# Why does the transverse response diverge at a morphotropic boundary, but not the longitudinal one?

**Question.** I want to understand the Ishibashi–Iwata picture of a morphotropic phase boundary, with Ba(Zr,Ti)O₃–(Ba,Ca)TiO₃ near its convergence point in mind. Take the Landau–Devonshire energy of a cubic ferroelectric, cut off at fourth order in the polarisation. Where is the boundary between the tetragonal and the rhombohedral phase? What happens there to $\chi_{11}$, $\chi_{33}$, $d_{15}$, $s_{44}^E$ and $k_{15}$ of the tetragonal phase? I would like every step, and one worked example with numbers.

---

**Answer.** The boundary lies where the fourth-order energy becomes isotropic, $a_{12}=2a_{11}$. There the polarisation can turn at no cost in energy, although changing its length still costs energy. The derivation follows.

## 1. Premises and conventions

The crystal is a single domain, uniform, and in equilibrium at fixed temperature. Axes 1, 2, 3 are the cubic axes, and $\mathbf E$ is the macroscopic field inside the crystal. At zero stress the energy density is

$$G_0=a_1(P_1^2+P_2^2+P_3^2)+a_{11}(P_1^4+P_2^4+P_3^4)+a_{12}(P_1^2P_2^2+P_2^2P_3^2+P_3^2P_1^2). \tag{1}$$

There are no prefactors ½ or ¼ in (1), and the numerical factors below belong to this convention. The field follows from $E_i=\partial G_0/\partial P_i$, and the stress-free susceptibility is defined by

$$\varepsilon_0\chi_{ij}=\left(\frac{\partial P_i}{\partial E_j}\right)_{E\to0}. \tag{2}$$

The matrix $\varepsilon_0\chi$ is therefore the inverse of the matrix of second derivatives of $G_0$, taken at the equilibrium polarisation.

I write the distance from isotropy as

$$\Delta=a_{12}-2a_{11}. \tag{3}$$

## 2. Which phase is stable?

Square the sum of squares:

$$(P_1^2+P_2^2+P_3^2)^2=(P_1^4+P_2^4+P_3^4)+2(P_1^2P_2^2+P_2^2P_3^2+P_3^2P_1^2).$$

Solve this for the sum of fourth powers and insert it in (1). With $\mathbf P=P\,\mathbf n$ and $|\mathbf n|=1$,

$$G_0=a_1P^2+B(\mathbf n)P^4,\qquad B(\mathbf n)=a_{11}+\Delta\,w(\mathbf n), \tag{4}$$

$$w=n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2 .$$

The direction enters through $w$ alone, and $w$ is multiplied by $\Delta$.

**Range of $w$.** Put $u_i=n_i^2$, so that $u_i\ge0$ and $u_1+u_2+u_3=1$. Then $\sum u_i^2=1-2w$, and

$$\sum_i\left(u_i-\tfrac13\right)^2=\sum_i u_i^2-\tfrac13=\tfrac23-2w
\quad\Rightarrow\quad
w=\tfrac13-\tfrac12\sum_i\left(u_i-\tfrac13\right)^2. \tag{5}$$

So $w\le\frac13$, with equality when all $u_i=\frac13$, which means $\mathbf n$ along a ⟨111⟩ direction. Also $w\ge0$, being a sum of products of non-negative numbers. It vanishes when two of the $u_i$ vanish, which means $\mathbf n$ along a ⟨100⟩ direction.

**Boundedness.** The energy must rise at large $P$ in every direction, so $B>0$ is needed at both ends of the range of $w$. At $w=0$ this gives $a_{11}>0$. At $w=\frac13$ we have $B=(a_{11}+a_{12})/3$, which gives $a_{12}>-a_{11}$. Both conditions are assumed from here on.

**Minimum over the length.** For $a_1>0$ both terms of (4) are non-negative, and the minimum is $P=0$, the cubic phase. For $a_1<0$, setting $\partial G_0/\partial P=2a_1P+4BP^3=0$ with $P\neq0$ gives

$$P^2=-\frac{a_1}{2B},\qquad G_{\min}(\mathbf n)=-\frac{a_1^2}{4B(\mathbf n)}. \tag{6}$$

**Minimum over the direction.** By (6) the lowest energy belongs to the smallest positive $B$. By (4) this means the smallest $w$ if $\Delta>0$ and the largest $w$ if $\Delta<0$. Hence, for $a_1<0$:

- $a_{12}>2a_{11}$: polarisation along ⟨100⟩, **tetragonal**;
- $-a_{11}<a_{12}<2a_{11}$: polarisation along ⟨111⟩, **rhombohedral**;
- $a_{12}=2a_{11}$: all directions have the same energy.

An orthorhombic state along ⟨110⟩ has $w=\frac14$. This is neither end of the range, so the state is not the ground state for either sign of $\Delta$.

In the plane of $a_1$ and $\Delta$, the cubic, tetragonal and rhombohedral regions meet at $a_1=0$, $\Delta=0$. This is the convergence point of the model.

## 3. Susceptibilities of the tetragonal phase

Take $a_1<0$, $\Delta>0$ and $\mathbf P=(0,0,P_s)$ with $P_s>0$. Since $B=a_{11}$ along ⟨100⟩, (6) gives

$$P_s^2=-\frac{a_1}{2a_{11}}\quad\Rightarrow\quad a_1=-2a_{11}P_s^2. \tag{7}$$

The second derivatives of (1) are

$$\frac{\partial^2G_0}{\partial P_1^2}=2a_1+12a_{11}P_1^2+2a_{12}(P_2^2+P_3^2),\qquad
\frac{\partial^2G_0}{\partial P_1\partial P_2}=4a_{12}P_1P_2,$$

and the others follow by exchanging indices. In the state $(0,0,P_s)$ at least one factor in each mixed derivative is zero, so the matrix is diagonal and can be inverted element by element.

**Longitudinal element.** Using (7),

$$\frac{1}{\varepsilon_0\chi_{33}}=2a_1+12a_{11}P_s^2=-4a_{11}P_s^2+12a_{11}P_s^2=8a_{11}P_s^2=-4a_1. \tag{8}$$

**Transverse element.** Again with (7),

$$\frac{1}{\varepsilon_0\chi_{11}}=2a_1+2a_{12}P_s^2=2(a_{12}-2a_{11})P_s^2=2\Delta P_s^2. \tag{9}$$

By the fourfold symmetry about axis 3, $\chi_{22}=\chi_{11}$. Dividing (8) by (9),

$$\boxed{\;\frac{\chi_{11}}{\chi_{33}}=\frac{4a_{11}}{a_{12}-2a_{11}}\;} \tag{10}$$

Now let $\Delta\to0^+$ at fixed $a_1<0$ and $a_{11}>0$. The right side of (8) does not contain $\Delta$, so $\chi_{33}$ stays finite. The right side of (9) goes to zero, so $\chi_{11}$ diverges as $1/\Delta$.

**The same result from rotation.** Keep $|\mathbf P|=P_s$ and turn the polarisation by an angle $\theta$ from axis 3 towards axis 1. Then $w=\sin^2\theta\cos^2\theta$, and (4) gives the energy change

$$\delta G_0=\Delta P_s^4\sin^2\theta\cos^2\theta\simeq\Delta P_s^4\theta^2 .$$

To first order $\theta=P_1/P_s$, so $\delta G_0\simeq\Delta P_s^2P_1^2$. Its second derivative with respect to $P_1$ is $2\Delta P_s^2$, in agreement with (9). The soft coordinate is thus the rotation of the polarisation.

At $\Delta=0$ the energy depends on $|\mathbf P|$ alone. Minimising $G_0-\mathbf E\cdot\mathbf P$ then puts $\mathbf P$ parallel to $\mathbf E$, however weak the field. This is the divergence of $\chi_{11}$ seen at finite field.

## 4. The boundary from the rhombohedral side

For $\Delta<0$, (9) is negative. The tetragonal state is then unstable against rotation, not merely higher in energy. To see what the rhombohedral phase does, take $\mathbf P=p(1,1,1)$. Here $P^2=3p^2$ and $B=(a_{11}+a_{12})/3$, so (6) gives

$$p^2=-\frac{a_1}{2(a_{11}+a_{12})}\quad\Rightarrow\quad a_1=-2(a_{11}+a_{12})p^2 .$$

Each diagonal second derivative is

$$m=2a_1+12a_{11}p^2+4a_{12}p^2=8a_{11}p^2,$$

and each off-diagonal one is $l=4a_{12}p^2$. A symmetric 3×3 matrix with equal diagonal elements $m$ and equal off-diagonal elements $l$ has the eigenvalue $m+2l$ along (1,1,1) and the double eigenvalue $m-l$ perpendicular to it. Therefore

$$\frac1{\varepsilon_0\chi_\parallel}=8(a_{11}+a_{12})p^2=-4a_1,\qquad
\frac1{\varepsilon_0\chi_\perp}=4(2a_{11}-a_{12})p^2=-4\Delta p^2. \tag{11}$$

The transverse susceptibility diverges from this side too, and the longitudinal one again stays finite. For $\Delta>0$ the rhombohedral state has a negative transverse stiffness. The two phases therefore exchange local stability at the same point $\Delta=0$, and the model has no range of $\Delta$ in which both are locally stable.

## 5. Adding a shear stress

Return to the tetragonal phase and apply a shear stress $\sigma_5$, with all other stress components zero. In Voigt notation $S_5$ is the engineering shear strain, $S_5=2S_{13}$. Take linear elasticity and an electrostriction that is quadratic in $\mathbf P$:

$$G=G_0-\tfrac12s_{44}^P\sigma_5^2-Q_{44}\sigma_5P_1P_3,\qquad s_{44}^P>0,\quad Q_{44}\neq0. \tag{12}$$

The superscript $P$ means "at constant polarisation". With $S_5=-\partial G/\partial\sigma_5$ and $E_i=\partial G/\partial P_i$,

$$S_5=s_{44}^P\sigma_5+Q_{44}P_1P_3, \tag{13}$$

$$E_1=\frac{\partial G_0}{\partial P_1}-Q_{44}\sigma_5P_3,\qquad E_3=\frac{\partial G_0}{\partial P_3}-Q_{44}\sigma_5P_1. \tag{14}$$

Now linearise about $(0,0,P_s)$ for small $E_1$ and $\sigma_5$, with $E_2=E_3=0$. In the second equation of (14), the product $\sigma_5P_1$ is of second order, so $P_3=P_s$ to first order. The component $P_2$ has no driving term and stays zero. The first equation of (14) becomes

$$E_1=\frac{P_1}{\varepsilon_0\chi_{11}}-Q_{44}P_s\sigma_5
\quad\Rightarrow\quad
P_1=\varepsilon_0\chi_{11}\left(E_1+Q_{44}P_s\sigma_5\right). \tag{15}$$

Insert (15) in (13), with $P_3=P_s$:

$$S_5=\left(s_{44}^P+Q_{44}^2P_s^2\varepsilon_0\chi_{11}\right)\sigma_5+Q_{44}P_s\varepsilon_0\chi_{11}\,E_1. \tag{16}$$

The coefficient of $E_1$ is $d_{15}$. The coefficient of $\sigma_5$ is the compliance at constant field, $s_{55}^E$, which equals $s_{44}^E$ by the fourfold symmetry. Using (9) in both,

$$\boxed{\;d_{15}=Q_{44}P_s\varepsilon_0\chi_{11}=\frac{Q_{44}}{2P_s\Delta}\;} \tag{17}$$

$$\boxed{\;s_{44}^E=s_{44}^P+Q_{44}^2P_s^2\varepsilon_0\chi_{11}=s_{44}^P+\frac{Q_{44}^2}{2\Delta}\;} \tag{18}$$

At fixed $a_1<0$ both diverge in magnitude as $\Delta\to0^+$. The stress turns the polarisation, and the turned polarisation adds to the shear. In the last form of (18) $P_s$ has cancelled: a larger polarisation gives more strain per unit $P_1$, but it is also harder to turn.

**Contrast with $d_{33}$.** At zero stress the electrostrictive strain along axis 3 is $S_3=Q_{11}P_3^2$ when $P_1=P_2=0$. Differentiating with respect to $E_3$ and using (8),

$$d_{33}=2Q_{11}P_s\varepsilon_0\chi_{33}=\frac{Q_{11}}{4a_{11}P_s},$$

which does not contain $\Delta$ and remains finite at the boundary.

## 6. The coupling factor

The shear coupling factor is defined by

$$k_{15}^2=\frac{d_{15}^2}{\varepsilon_{11}^{\sigma}s_{44}^E},\qquad \varepsilon_{11}^{\sigma}=\varepsilon_0(1+\chi_{11}),$$

where the superscript $\sigma$ means "at constant stress" and the 1 comes from $\mathbf D=\varepsilon_0\mathbf E+\mathbf P$. Insert (17) and (18), and split off one factor:

$$k_{15}^2=\frac{\chi_{11}}{1+\chi_{11}}\cdot\frac{Q_{44}^2P_s^2\varepsilon_0\chi_{11}}{s_{44}^E}.$$

By (9) the numerator of the second fraction is $Q_{44}^2/(2\Delta)$. Multiplying that fraction above and below by $2\Delta$ gives

$$\boxed{\;k_{15}^2=\frac{\chi_{11}}{1+\chi_{11}}\cdot\frac{Q_{44}^2}{Q_{44}^2+2s_{44}^P\Delta}\;} \tag{19}$$

Both factors lie below 1 for $\Delta>0$, and both tend to 1 as $\Delta\to0^+$. Hence $|k_{15}|\to1$ at the boundary.

## 7. Two consequences

**Clamping the shear removes the divergence.** Hold $S_5=0$ instead of $\sigma_5=0$. Then (13) requires $\sigma_5=-Q_{44}P_sP_1/s_{44}^P$ to first order. Inserting this in the first form of (15),

$$\frac{1}{\varepsilon_0\chi_{11}^{S}}=2\Delta P_s^2+\frac{Q_{44}^2P_s^2}{s_{44}^P}. \tag{20}$$

The second term survives at $\Delta=0$, so $\chi_{11}^S$ stays finite there. The divergence in (9) needs a crystal that is free to shear.

**Approaching the cubic phase at fixed $\Delta>0$ does not drive $|k_{15}|$ to 1.** By (7), $2\Delta P_s^2=-a_1\Delta/a_{11}$, so that

$$\varepsilon_0\chi_{11}=\frac{a_{11}}{-a_1\Delta},\qquad \varepsilon_0\chi_{33}=\frac1{-4a_1}.$$

Let $a_1\to0^-$ with $\Delta>0$ and the other coefficients fixed. Both susceptibilities then diverge, while their ratio (10) stays constant. The compliance (18) does not change at all. In (19) the first factor goes to 1 and the second stays put, so

$$k_{15}^2\to\frac{Q_{44}^2}{Q_{44}^2+2s_{44}^P\Delta}<1 .$$

A vanishing $a_1$ makes the polarisation soft in length and in direction alike. A vanishing $\Delta$ at fixed $a_1<0$ softens the direction and leaves the length stiff.

## 8. Worked example: a model of Ba(Zr,Ti)O₃–(Ba,Ca)TiO₃

Consider a stress-free, single-domain model crystal standing for Ba(Zr,Ti)O₃–(Ba,Ca)TiO₃ near its convergence point, on the tetragonal side. All its parameters are assumed, so the results are the model's and not measured properties of the material:

- $a_1=$ -1 × 10⁷ J m C⁻² and $a_{11}=$ 2 × 10⁸ J m⁵ C⁻⁴;
- $Q_{44}=$ 0.03 m⁴ C⁻² and $s_{44}^P=$ 10⁻¹¹ Pa⁻¹;
- two compositions, I with $a_{12}/a_{11}=$ 2.5 and II with $a_{12}/a_{11}=$ 2.05, the other coefficients being the same for both.

Equation (7) gives $P_s=$ 0.158 C m⁻² for both compositions, and (8) gives $\chi_{33}=$ 2820 for both.

From (3), $\Delta=$ 1.00 × 10⁸ J m⁵ C⁻⁴ for composition I and 1.00 × 10⁷ J m⁵ C⁻⁴ for composition II. The remaining quantities follow from (10), (17), (18), (19) and (20):

| Quantity | Composition I | Composition II |
|---|---|---|
| $\chi_{11}/\chi_{33}$ | 8.00 | 80.0 |
| $\chi_{11}$, free | 2.26 × 10⁴ | 2.26 × 10⁵ |
| $\chi_{11}^S$, shear clamped | 1.56 × 10⁴ | 4.11 × 10⁴ |
| $d_{15}$ (pm/V) | 949 | 9490 |
| $s_{44}^E$ (Pa⁻¹) | 1.45 × 10⁻¹¹ | 5.50 × 10⁻¹¹ |
| $k_{15}$ | 0.557 | 0.905 |

Going from I to II divides $\Delta$ by 10. This multiplies $\chi_{11}$ and $d_{15}$ by 10, because both are proportional to $1/\Delta$. The compliance $s_{44}^E$ grows by a factor of 3.79, since its part $s_{44}^P$ does not depend on $\Delta$. The clamped susceptibility grows by a factor of 2.64, and by (20) it cannot exceed 5.02 × 10⁴ in this model, however close the boundary. The coupling factor rises from 0.557 to 0.905 on its way to 1, while $\chi_{33}$ keeps its value.

The free and the clamped transverse susceptibility draw apart as $a_{12}/a_{11}$ falls towards 2. They are plotted here with $\chi_{33}$ for the tetragonal phase of the model crystal, with $a_1=$ -1 × 10⁷ J m C⁻², $a_{11}=$ 2 × 10⁸ J m⁵ C⁻⁴, $Q_{44}=$ 0.03 m⁴ C⁻² and $s_{44}^P=$ 10⁻¹¹ Pa⁻¹ held fixed. Both transverse curves rise towards the boundary, but only the free one diverges there, while $\chi_{33}$ stays constant.

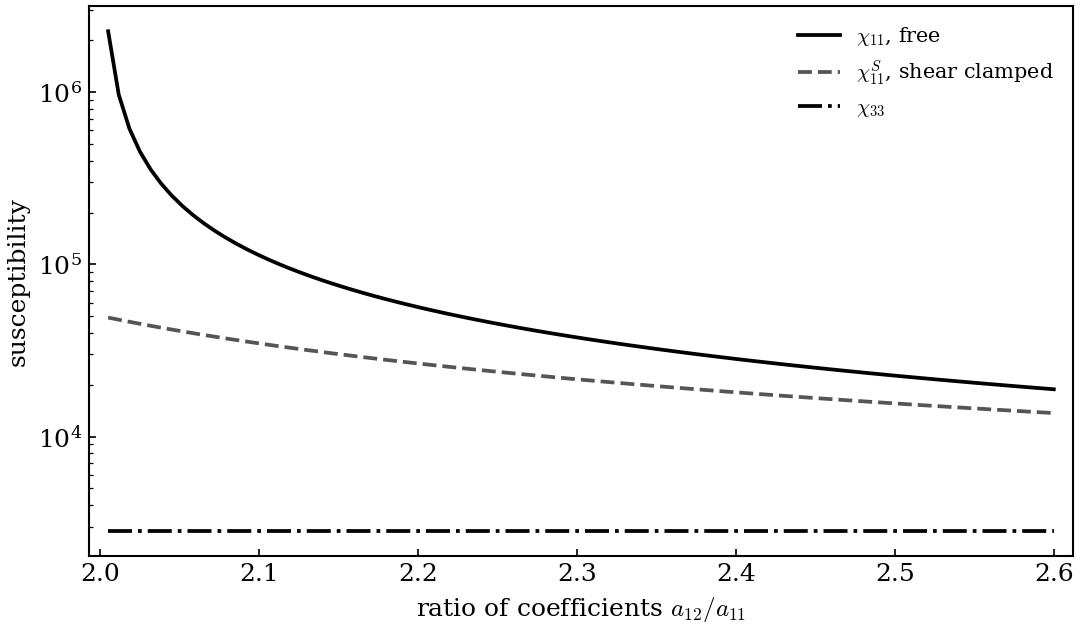

